# Break-up of a buried seam void into a string of cavities

When the deposits growing on the two side walls of a trench meet at the top before the space between them has filled, they enclose a long void, called a seam. We model the seam as a circular cylinder of radius $r$ that runs along a metal line, and we ask how its shape changes when atoms can diffuse along its wall. The derivation leads from the surface energy to an equation of motion for the wall, from there to the growth rate of a small ripple, and finally to the size and spacing of the cavities. At each **Predict** prompt, write down your answer before you read on.

## 1. Premises and conventions

**P1. Geometry.** The void is empty and starts as an infinitely long circular cylinder of radius $r$, apart from a small ripple. It stays inside the solid and meets no outer surface and no grain boundary.

**P2. Energy.** The wall has a free energy $\gamma>0$ per unit area, independent of orientation and curvature. The solid is free of stress, and each atom occupies a fixed volume $\Omega$.

**P3. Transport.** Atoms move along the wall with an isotropic surface diffusion coefficient $D_s$. The number $\nu$ of mobile atoms per unit area is constant. Each patch of wall is in local equilibrium and so has a chemical potential. There is no diffusion through the bulk, no evaporation and no further deposition.

**P4. Temperature.** The absolute temperature $T$ is uniform and constant.

**P5. Small ripples.** In the stability analysis, the displacement of the wall and its derivatives are kept to first order in the equation of motion and to second order in the area.

A sixth premise, about the closing of the void, is stated in Section 9, where it is first needed.

The unit normal $\mathbf n$ points **out of the void and into the solid**. The normal velocity $v$ of the wall is measured along $\mathbf n$, so $v>0$ means that the void widens. The curvature is the **sum** of the two principal curvatures,

$$K=\kappa_1+\kappa_2=\nabla\cdot\mathbf n .$$

With this sign, a cylindrical void of radius $r$ has $K=1/r$ and a spherical void of radius $a$ has $K=2/a$. The symbol $\nabla_s$ denotes the gradient along the wall, $V$ the volume of the void, and $A$ the area of its wall. Integrals over the wall run over a closed surface or over one period of a periodic surface. In both cases the divergence theorem on the surface leaves no boundary term.

## 2. What a small displacement does to volume and area

Move each point of the wall by a small distance $\delta n$ along $\mathbf n$. A patch of area $dA$ sweeps out the volume $\delta n\,dA$.

> **Predict.** By what fraction does the area of the patch change? Start from a circular arc whose radius grows by $\delta n$.

An arc of curvature $\kappa$ has radius $1/\kappa$, so at a fixed opening angle its length is multiplied by $1+\kappa\,\delta n$. Choose the patch with its sides along the two principal directions. Its area is then multiplied by

$$(1+\kappa_1\delta n)(1+\kappa_2\delta n)=1+K\,\delta n+O(\delta n^2).$$

If $\delta n$ varies across the patch, the patch also tilts. The tilt angle is of first order and enters the area through its cosine, so it contributes at second order. To first order, therefore,

$$\delta V=\int\delta n\,dA,\qquad \delta A=\int K\,\delta n\,dA. \tag{1}$$

The curvature is thus the area gained per unit of void volume added at that place. For a sphere, $dA/dV=8\pi a/(4\pi a^2)=2/a$, in agreement with the convention of Section 1.

## 3. The chemical potential of an atom on the wall

> **Predict.** Compare two smooth cylindrical voids, one narrow and one wide. On which wall does an atom have the lower chemical potential?

Add $\delta N$ atoms to a patch where the curvature is $K$. By P2 they take up the volume $\Omega\,\delta N$, which the void loses, so $\delta V=-\Omega\,\delta N$. By Eq. (1) the area changes by $\delta A=-K\Omega\,\delta N$.

Let $\mu_0$ be the free energy per atom of the bulk solid. The free energy of the system changes by $\mu_0\,\delta N+\gamma\,\delta A$. There is no work against a gas, because the void is empty, and no elastic term, because the solid is free of stress. Dividing by $\delta N$ gives the chemical potential

$$\mu=\mu_0-\gamma\Omega K. \tag{2}$$

This is the Gibbs–Thomson relation in our sign convention. The narrow void has the larger $K$ and hence the lower $\mu$: an atom placed on its wall removes more area than an atom placed on the wall of the wide void.

## 4. The equation of motion of the wall

An atom on the wall feels the thermodynamic force $-\nabla_s\mu$. By the Einstein relation, which applies under the local equilibrium of P3, its mobility is $D_s/(k_BT)$, where $k_B$ is the Boltzmann constant. The flux $\mathbf J$, the number of atoms crossing a unit length of wall per unit time, is the density times the mobility times the force:

$$\mathbf J=-\frac{\nu D_s}{k_BT}\nabla_s\mu=\frac{\nu D_s\gamma\Omega}{k_BT}\nabla_sK. \tag{3}$$

Atoms flow toward the places of larger $K$.

> **Predict.** More atoms leave a patch than enter it. Is $v$ positive or negative there? How many spatial derivatives of the wall position will $v$ contain?

The net number of atoms leaving per unit area and time is $\nabla_s\cdot\mathbf J$. Since $\nu$ is constant, these atoms come out of the solid under the patch, and each hands its volume $\Omega$ to the void. The void widens, so $v=+\Omega\,\nabla_s\cdot\mathbf J$. The coefficient in Eq. (3) is uniform by P2 to P4, which gives

$$v=B\,\nabla_s^2K,\qquad B=\frac{\nu D_s\gamma\Omega^2}{k_BT}. \tag{4}$$

This is the Mullins equation for surface diffusion. The curvature contains two derivatives of the wall position and the surface Laplacian adds two, so the equation is of fourth order. Accordingly, the surface diffusion constant $B$ has the dimension of length to the fourth power divided by time.

Three consequences of Eq. (4) hold at any amplitude, as long as the wall is smooth.

**The volume is conserved.** Put $\delta n=v\,dt$ in Eq. (1). The integral of a surface divergence vanishes, so

$$\frac{dV}{dt}=B\int\nabla_s^2K\,dA=0. \tag{5}$$

**The area cannot increase.** The second part of Eq. (1), integrated by parts, gives

$$\frac{dA}{dt}=B\int K\,\nabla_s^2K\,dA=-B\int|\nabla_sK|^2\,dA\le0. \tag{6}$$

A wall at rest has $dA/dt=0$ and must therefore have uniform $K$. Conversely, a wall of uniform $K$ is at rest by Eq. (4). The perfect cylinder is such a wall, so any change of its shape has to start from a disturbance.

**Times scale as the fourth power of size.** Enlarge a shape by a factor $c$. Then $K$ is divided by $c$ and $\nabla_s^2$ by $c^2$, so $v$ is divided by $c^3$. The distances to be travelled are multiplied by $c$. The enlarged shape therefore passes through the same sequence of forms in a time $c^4$ times as long.

## 5. The curvature of a rippled cylinder

Use cylindrical coordinates $(\rho,\theta,z)$ with $z$ along the seam, and write the wall as

$$\rho=r+h(\theta,z,t).$$

We call a place where the void is narrowest a neck, and a place where it is widest a bulge.

> **Predict.** For a ripple that does not depend on $\theta$, is $K$ larger at a neck or at a bulge? Consider the two principal curvatures separately.

The wall is the surface $f=0$ of the function $f=\rho-r-h$, which increases into the solid. Hence $\mathbf n=\nabla f/|\nabla f|$. With subscripts on $h$ denoting partial derivatives,

$$\nabla f=\mathbf e_\rho-\frac{h_\theta}{\rho}\,\mathbf e_\theta-h_z\,\mathbf e_z,\qquad |\nabla f|^2=1+\frac{h_\theta^2}{\rho^2}+h_z^2 .$$

The length of $\nabla f$ differs from 1 at second order, so under P5 we have $\mathbf n=\nabla f$. Its divergence is

$$\nabla\cdot\mathbf n=\frac1\rho\frac{\partial(\rho\,n_\rho)}{\partial\rho}+\frac1\rho\frac{\partial n_\theta}{\partial\theta}+\frac{\partial n_z}{\partial z}=\frac1\rho-\frac{h_{\theta\theta}}{\rho^2}-h_{zz},$$

where $n_\rho$, $n_\theta$ and $n_z$ are the components of $\mathbf n$. Evaluate this on the wall. In the first term, $1/(r+h)=1/r-h/r^2$ to first order. The second term is already of first order, so $\rho$ can be replaced by $r$ in it. The result is

$$K=\frac1r-\frac{h}{r^2}-\frac{h_{\theta\theta}}{r^2}-h_{zz}. \tag{7}$$

Now take the axisymmetric ripple $h=\varepsilon\cos kz$, with amplitude $\varepsilon>0$ and wavelength $\lambda=2\pi/k$. Define the dimensionless wavenumber

$$q=kr=\frac{2\pi r}{\lambda}.$$

Equation (7) becomes

$$K=\frac1r-\frac{\varepsilon}{r^2}\cos kz+\varepsilon k^2\cos kz=\frac1r+\frac{\varepsilon}{r^2}(q^2-1)\cos kz. \tag{8}$$

The answer to the prompt depends on the wavelength. The term $-(\varepsilon/r^2)\cos kz$ comes from the curvature around the axis and raises $K$ at a neck, where $\cos kz=-1$. The term $\varepsilon k^2\cos kz$ comes from the curvature along the axis and lowers $K$ there. The first is the larger for $q<1$, and the second for $q>1$.

Inserting Eq. (8) in Eq. (3) gives the flux along the seam:

$$J_z=\frac{B}{\Omega}\,\frac{\varepsilon k}{r^2}\,(1-q^2)\sin kz .$$

Between the bulge at $z=0$ and the neck at $z=\lambda/2$ the sine is positive. For $q<1$, atoms therefore leave the wall of the bulge and settle on the wall of the neck. The bulge widens and the neck narrows, so the ripple reinforces itself. For $q>1$ the flux is reversed and the ripple is smoothed out.

## 6. The growth rate of every small ripple

To first order the normal velocity is $v=\partial h/\partial t$. The constant $1/r$ in Eq. (7) has no gradient, and the rest of $K$ is of first order. Corrections to $\nabla_s^2$ caused by the ripple thus contribute at second order, and we can use the Laplacian of the undisturbed cylinder,

$$L=\frac1{r^2}\frac{\partial^2}{\partial\theta^2}+\frac{\partial^2}{\partial z^2}.$$

In this notation Eq. (7) reads $K=1/r-(L+1/r^2)h$, and Eq. (4) becomes

$$\frac{\partial h}{\partial t}=-B\,L\left(L+\frac1{r^2}\right)h. \tag{9}$$

This equation is linear and has constant coefficients, so each Fourier component of the initial ripple evolves independently. Take

$$h=\varepsilon(t)\cos m\theta\,\cos kz,\qquad m=0,1,2,\dots$$

The number $m$ is an integer because the wall must close on itself after one turn. Components with sines in place of cosines obey the same equation. The value $m=0$ describes necks and bulges, $m=1$ a sideways bending of the seam, and $m=2$ an oval cross-section.

> **Predict.** Can a bending ripple or an oval ripple grow? Work out what $L$ does to this component before you decide.

The operator $L$ multiplies the component by $-(m^2+q^2)/r^2$. Equation (9) then gives

$$\frac{d\varepsilon}{dt}=-B\left(-\frac{m^2+q^2}{r^2}\right)\left(\frac{1-m^2-q^2}{r^2}\right)\varepsilon .$$

The solution is $\varepsilon(t)=\varepsilon_0e^{\sigma t}$, where $\varepsilon_0$ is the initial amplitude and the growth rate is

$$\sigma=\frac{B}{r^4}\,(m^2+q^2)(1-m^2-q^2). \tag{10}$$

For $m\ge1$ the last factor is zero or negative, so none of these ripples grows. The zero occurs at $m=1$, $q=0$, which is a rigid sideways shift of the whole cylinder. Every growing component therefore has $m=0$, and for these

$$\boxed{\sigma=\frac{B}{r^4}\,q^2(1-q^2)} \tag{11}$$

The rate is positive for $0<q<1$, zero at $q=1$ and negative for $q>1$. The seam is unstable to axisymmetric ripples longer than its circumference:

$$\lambda>\lambda_c=2\pi r. \tag{12}$$

## 7. A second route, through the area

By Eq. (6), a growing ripple has to lower the area of the wall. We can use this to obtain the threshold and the rate without solving Eq. (9).

> **Predict.** A wavy profile is longer than a straight one. How can a wavy wall have less area than the cylinder? Recall what Eq. (5) holds fixed.

Write the local radius as $R(z)=R_0+\varepsilon\cos kz$, leaving the mean radius $R_0$ open. Let angle brackets denote the average over one wavelength. Since $\langle\cos kz\rangle=0$ and $\langle\cos^2kz\rangle=1/2$, the volume per unit length is

$$\pi\langle R^2\rangle=\pi\left(R_0^2+\frac{\varepsilon^2}{2}\right).$$

It must equal $\pi r^2$, so to second order

$$R_0=\sqrt{r^2-\frac{\varepsilon^2}{2}}=r-\frac{\varepsilon^2}{4r}.$$

At fixed volume the mean radius shrinks, and this saves area. The shift is of second order, which is why it is absent from Eq. (9).

Let $\bar A$ be the area per unit length and $R'=dR/dz$. For a surface of revolution, to second order,

$$\bar A=2\pi\left\langle R\sqrt{1+R'^2}\right\rangle=2\pi\left(R_0+\frac r2\langle R'^2\rangle\right).$$

Insert $\langle R'^2\rangle=\varepsilon^2k^2/2$ and the value of $R_0$:

$$\bar A=2\pi r+\frac{\pi\varepsilon^2}{2r}\,(q^2-1). \tag{13}$$

The term in $q^2$ is the cost of the longer profile, and the term $-1$ is the saving from the smaller mean radius. The area falls for $q<1$, which reproduces Eq. (12).

For the rate, differentiate Eq. (13) in time and put $d\varepsilon/dt=\sigma\varepsilon$:

$$\frac{d\bar A}{dt}=\frac{\pi\varepsilon^2}{r}\,(q^2-1)\,\sigma .$$

Equation (6), with the curvature of Eq. (8) and $\langle\sin^2kz\rangle=1/2$, gives the same quantity as

$$\frac{d\bar A}{dt}=-B\,(2\pi r)\,\frac{\varepsilon^2k^2(q^2-1)^2}{2r^4}=-\frac{\pi B\varepsilon^2q^2(q^2-1)^2}{r^5}.$$

Equating the two expressions for $q\ne1$ yields $\sigma=Bq^2(1-q^2)/r^4$, which is Eq. (11) again.

## 8. The fastest ripple and its time scale

> **Predict.** By Eq. (13), the saving of area at a given amplitude is greatest for the longest ripples. Do these also grow fastest?

They do not, because Eq. (11) contains two factors. The factor $1-q^2$ measures the difference in chemical potential between bulge and neck. The factor $q^2$ comes from transport: one power of $q$ turns that difference into a gradient, and another turns the flux into a rate of accumulation. As $q\to0$ the first factor tends to 1 and the second tends to zero, so the rate tends to zero.

To find the maximum, complete the square:

$$q^2(1-q^2)=\frac14\left[1-(2q^2-1)^2\right]. \tag{14}$$

The right side is largest when $2q^2=1$, and its value there is $1/4$. With the subscript f for the fastest ripple,

$$\boxed{q_f=\frac1{\sqrt2},\qquad\lambda_f=2\pi\sqrt2\,r,\qquad\sigma_f=\frac{B}{4r^4}} \tag{15}$$

The ratio $\lambda_f/r$ is 8.89. The material parameters and the temperature enter through $B$, which sets the rate and is absent from the wavelength.

Completing the square in Eq. (14) locates the peak of the growth rate of Eq. (11), which is plotted here as $\sigma r^4/B$ against $q$, so that one curve serves for every radius and material. The rate rises from zero for very long ripples, where transport is slow, reaches $B/(4r^4)$ at $q_f=1/\sqrt2$, and returns to zero at $q=1$, where bulge and neck have the same chemical potential. Beyond this threshold it falls steeply below zero, and ripples shorter than $\lambda_c$ are smoothed out.

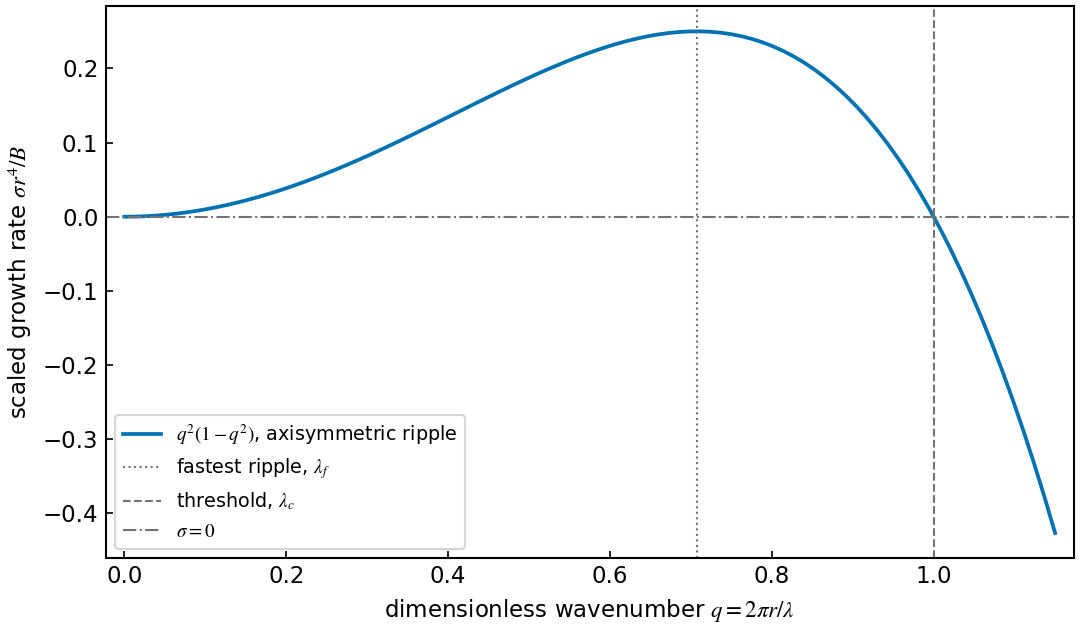

The fastest ripple grows by a factor $e$ in the time

$$\tau=\frac1{\sigma_f}=\frac{4r^4}{B}. \tag{16}$$

It goes from the amplitude $\varepsilon_0$ to an amplitude $\varepsilon_1$, both small in the sense of P5, in the time

$$t_1=\tau\ln\frac{\varepsilon_1}{\varepsilon_0}. \tag{17}$$

We **define** the extrapolated break-up time $t_*$ by continuing this exponential law until the amplitude equals $r$, so that the necks of the sinusoid reach the axis:

$$t_*=\frac{4r^4}{B}\ln\frac r{\varepsilon_0}. \tag{18}$$

At a fixed ratio $\varepsilon_0/r$, this time is proportional to $r^4$, as the scaling argument of Section 4 requires.

> **Predict.** Suppose that ripples of all wavelengths start with the same amplitude. Does the band of leading wavelengths widen or narrow as time passes?

By Eqs. (11) and (14), the amplitude of the ripple $q$, divided by that of the fastest ripple, is

$$e^{(\sigma-\sigma_f)t}=\exp\left[-(2q^2-1)^2\,\frac t\tau\right].$$

This ratio is at least $1/2$ when $|2q^2-1|\le w$, where $w=\sqrt{(\tau/t)\ln2}$. Since $2q^2=(\lambda_f/\lambda)^2$, for $w<1$ the band is

$$\frac{\lambda_f}{\sqrt{1+w}}\le\lambda\le\frac{\lambda_f}{\sqrt{1-w}}. \tag{19}$$

The quantity $w$ falls as $t^{-1/2}$, so the band narrows around $\lambda_f$. This is the sense in which the seam selects a wavelength.

## 9. From the ripple to the cavities

Equation (11) rests on P5 and describes the growth of a small ripple. To pass from there to separate cavities we add a premise.

**P6. One cavity per wavelength.** A periodic ripple of wavelength $\lambda>\lambda_c$ goes on growing until the wall closes once in each period, at the neck. No void volume is lost in the closing, and each resulting cavity relaxes to rest.

> **Predict.** What shape does a cavity have at rest, and which of the equations above fixes its size?

By Eq. (6), a wall at rest has uniform curvature. By Alexandrov's theorem, a smooth, closed, connected surface of uniform mean curvature that does not intersect itself is a sphere. Its size follows from Eq. (5): a sphere of radius $a$ holds the volume of one wavelength of the original cylinder, so

$$\frac43\pi a^3=\pi r^2\lambda,\qquad a=\left(\frac34r^2\lambda\right)^{1/3}. \tag{20}$$

For the fastest ripple, $\frac34\cdot2\pi\sqrt2=3\pi/\sqrt2$, and hence

$$\boxed{a_f=\left(\frac{3\pi}{\sqrt2}\right)^{1/3}r} \tag{21}$$

The ratio $a_f/r$ is 1.88, and the centres of the cavities lie $\lambda_f$ apart.

Neighbouring spheres are separate if $2a<\lambda$. Cubing this condition and using Eq. (20) gives $6r^2\lambda<\lambda^3$, or $\lambda>\sqrt6\,r$. Every unstable wavelength meets it, because $2\pi>\sqrt6$. Once the cavities are separate, no wall connects them, so under P3 they exchange no atoms and each keeps its volume.

> **Predict.** Compare the area of the string of spheres with that of the cylinder. Do the two become equal at $\lambda_c$?

Equation (20) gives $\lambda=4a^3/(3r^2)$, so the ratio of the areas per period is

$$\frac{4\pi a^2}{2\pi r\lambda}=\frac{3r}{2a}. \tag{22}$$

The spheres have less area when $a>3r/2$, that is, when $\lambda>9r/2$. This limit lies below $\lambda_c=2\pi r$, so every unstable wavelength leads to a state of lower energy. For the fastest ripple the ratio is 0.797.

For $9r/2<\lambda<2\pi r$, the string of spheres has less area than the cylinder, yet by Eq. (13) a small ripple of that wavelength raises the area, and by Eq. (11) it decays. The threshold of the instability is therefore set by the neighbourhood of the cylinder, and it differs from the one found by comparing the initial and final states.

## 10. Numerical illustration: a seam in a cobalt line

Take a seam of radius 5 nm in a cobalt line held at 450 °C, or 723.15 K, for 300 s. We represent the line by a model metal that obeys P1 to P6. Its parameters, listed below, are assumed round values, so the rates and times that follow belong to the model and are not data for cobalt. The diffusion coefficient is assumed to have the Arrhenius form $D_s=D_0\exp(-E_a/k_BT)$.

| Assumed parameter | Value |
|---|---|
| Surface energy $\gamma$ | 2 J/m² |
| Atomic volume $\Omega$ | 0.01 nm³ |
| Density of mobile atoms $\nu$ | 20 nm⁻² |
| Diffusion prefactor $D_0$ | 0.001 cm²/s |
| Activation energy $E_a$ | 1.2 eV |
| Initial ripple amplitude $\varepsilon_0$ | 0.05 nm |

> **Predict.** Which of these parameters do you need for the spacing and the radius of the cavities?

You need none of them, since the lengths $\lambda_c$, $\lambda_f$ and $a_f$ in Eqs. (12), (15) and (21) depend on no parameter other than $r$.

| Length | Formula | Value |
|---|---|---|
| Threshold wavelength | $2\pi r$ | 31.4 nm |
| Fastest wavelength, cavity spacing | $2\pi\sqrt2\,r$ | 44.4 nm |
| Cavity radius | $(3\pi/\sqrt2)^{1/3}r$ | 9.41 nm |
| Metal between cavities, on the axis | $\lambda_f-2a_f$ | 25.6 nm |

For the cavities to stay buried, as P1 requires, the line must be wider and taller than their diameter of 18.8 nm. The total void volume is unchanged, but it is distributed differently. A cross-section of the line between two cavities contains no void, while a cross-section through the centre of a cavity contains $(a_f/r)^2$ = 3.54 times the void area of the original seam.

**Rates and times.** The thermal energy is $k_BT$ = 0.0623 eV, which gives $D_s$ = 433 nm²/s. Equation (4) then gives $B$ = 174 nm⁴/s. By Eqs. (15) and (16), the fastest ripple has the growth rate $\sigma_f$ = 0.0695 s⁻¹ and the time constant $\tau$ = 14.4 s.

By Eq. (17), this ripple reaches an amplitude $\varepsilon_1$ of 0.5 nm, one tenth of the radius, after $t_1$ = 33.1 s. At that moment $w$ = 0.549, and the band of Eq. (19) runs from 35.7 nm to 66.1 nm. By Eq. (20), periodic ripples at these two limits would leave cavities of radius 8.75 nm and 10.7 nm. The extrapolated break-up time of Eq. (18) is $t_*$ = 66.3 s, which is shorter than the hold.

> **Predict.** Would a seam of twice the radius, with the same ratio $\varepsilon_0/r$, also reach its extrapolated break-up time during the hold?

It would not. Doubling the radius multiplies every time by $2^4=16$, so $t_*$ becomes 17.7 min, which is longer than the hold. During the hold the fastest ripple of this wider seam grows by a factor of 3.68.

To find the radius $r_h$ that divides the two cases, set $t_*$ in Eq. (18) equal to the hold time $t_h$, keeping the ratio $r/\varepsilon_0$ at its value of 100:

$$r_h=\left[\frac{B\,t_h}{4\ln(r/\varepsilon_0)}\right]^{1/4}.$$

The model gives $r_h$ = 7.29 nm. The seam of radius 5 nm lies below this limit, and under P6 its fastest ripple turns it into a string of spherical cavities of radius 9.41 nm, spaced 44.4 nm apart.